Current pinch-in during mixed-mode stress: three nodes and the full stripe

Premises

Mixed-mode stress applies a high emitter current and a high collector–base voltage together. Take a long npn stripe of length L with its emitter at −h ≤ x ≤ h, base sheet resistance Rs, and base contacts at equal potential on both sides. The state is steady and symmetric. Rs, the temperature T, the avalanche multiplication factor M and the current gain β are uniform and independent of current. The emitter is an equipotential and injects an electron current density J ∝ exp(qV/kT), where V(x) is the local base–emitter voltage, q the elementary charge and k Boltzmann's constant.

Avalanche feeds the base a hole current density (M − 1)J, and injection consumes J/β. The surplus gJ, with g = M − 1 − 1/β > 0, flows out to the contacts and so raises V at the centre. Write J₀, Jₑ and ⟨J⟩ for the centre, edge and mean densities, and define

w² = 2kT/(q Rs g J₀),   z = h/w,   J* = 2kT/(q Rs g h²),

so that J₀ = z²J*.

Three nodes

Place nodes at x = 0 and ±h, collecting current over widths h and h/2 respectively. Each of the two links has resistance Rs h/L and carries half the centre's surplus, gJ₀hL/2. The centre-to-edge drop is therefore Rs g J₀h²/2 = z²kT/q, giving

Jₑ = J₀ exp(−z²),
⟨J⟩ = (J₀ + Jₑ)/2 = J* z²[1 + exp(−z²)]/2.

The peak-to-mean ratio is

P₃ = J₀/⟨J⟩ = 1 + tanh(z²/2).

The full stripe

Ohm's law and hole conservation give V″ = −Rs gJ, with primes denoting d/dx. Substituting J = J₀/y² turns this into

y y″ − y′² = 1/w²,   y(0) = 1,   y′(0) = 0.

Two modes suffice: for y = A exp(κx) + B exp(−κx) the left side is the constant 4ABκ². The conditions give A = B = 1/2 and κ = 1/w, hence

J = J₀ sech²(x/w).

Averaging over the emitter yields ⟨J⟩ = J* z tanh z and the peak-to-mean ratio

P = (h/w) coth(h/w).

Numbers

Take a model silicon transistor with emitter width 2h = 2 μm at 300 K. Assume Rs = 10000 Ω per square, M = 1.11 and β = 100. Then g = 0.10 and J* = 0.0517 mA/μm². Both expressions for ⟨J⟩ rise monotonically with z, so a forced mean current fixes one z in each model.

⟨J⟩ (mA/μm²) | P₃ | P | stripe w (μm)
0.01 | 1.11 | 1.07 | 2.20
0.05 | 1.67 | 1.42 | 0.853
0.1 | 1.96 | 2.08 | 0.499
0.2 | 2.00 | 3.87 | 0.258

Comparison

Both models pinch in through the single parameter z. For small z both give Jₑ/J₀ ≈ 1 − z², while P₃ ≈ 1 + z²/2 and P ≈ 1 + z²/3. For large z, P₃ saturates at 2 because the centre node has half the emitter's area. The stripe keeps narrowing, with P ≈ h/w ≈ ⟨J⟩/J*.

The two large-z limits separate the models once the mean current exceeds about twice J*, as the plot of P₃ and P against ⟨J⟩ shows for the model transistor, with J* = 0.0517 mA/μm². At low current the three nodes overestimate the peak-to-mean ratio. They then level off at 2, while the stripe's ratio crosses theirs and approaches the line ⟨J⟩/J*.

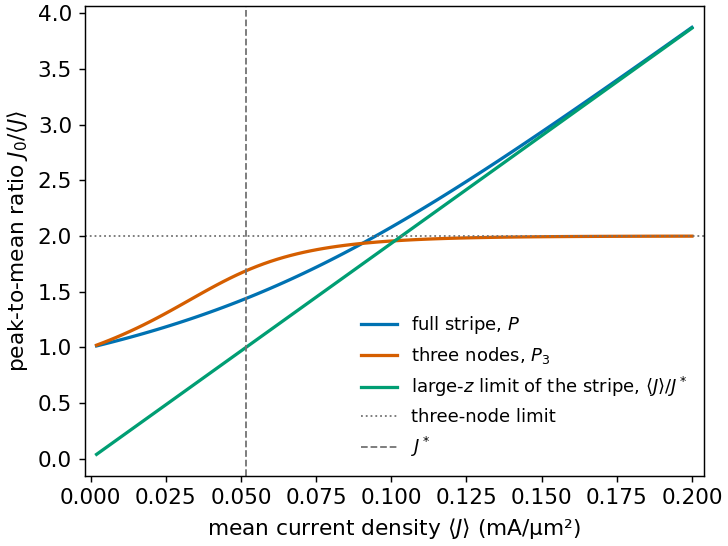

Fixing the edge voltage fixes Jₑ instead. With three nodes, Jₑ/J* = z² exp(−z²) peaks at z = 1 with the value 0.368. In the stripe, Jₑ/J* = z² sech²z peaks at 0.439, where z tanh z = 1, that is, at ⟨J⟩ = J*. Above its maximum, each model has no steady symmetric state.

Since M is uniform, the avalanche generation rate per unit area, (M − 1)J/q, follows the current profile. In the table's last row, the stripe's centre generates carrier pairs at 3.87 times the mean rate.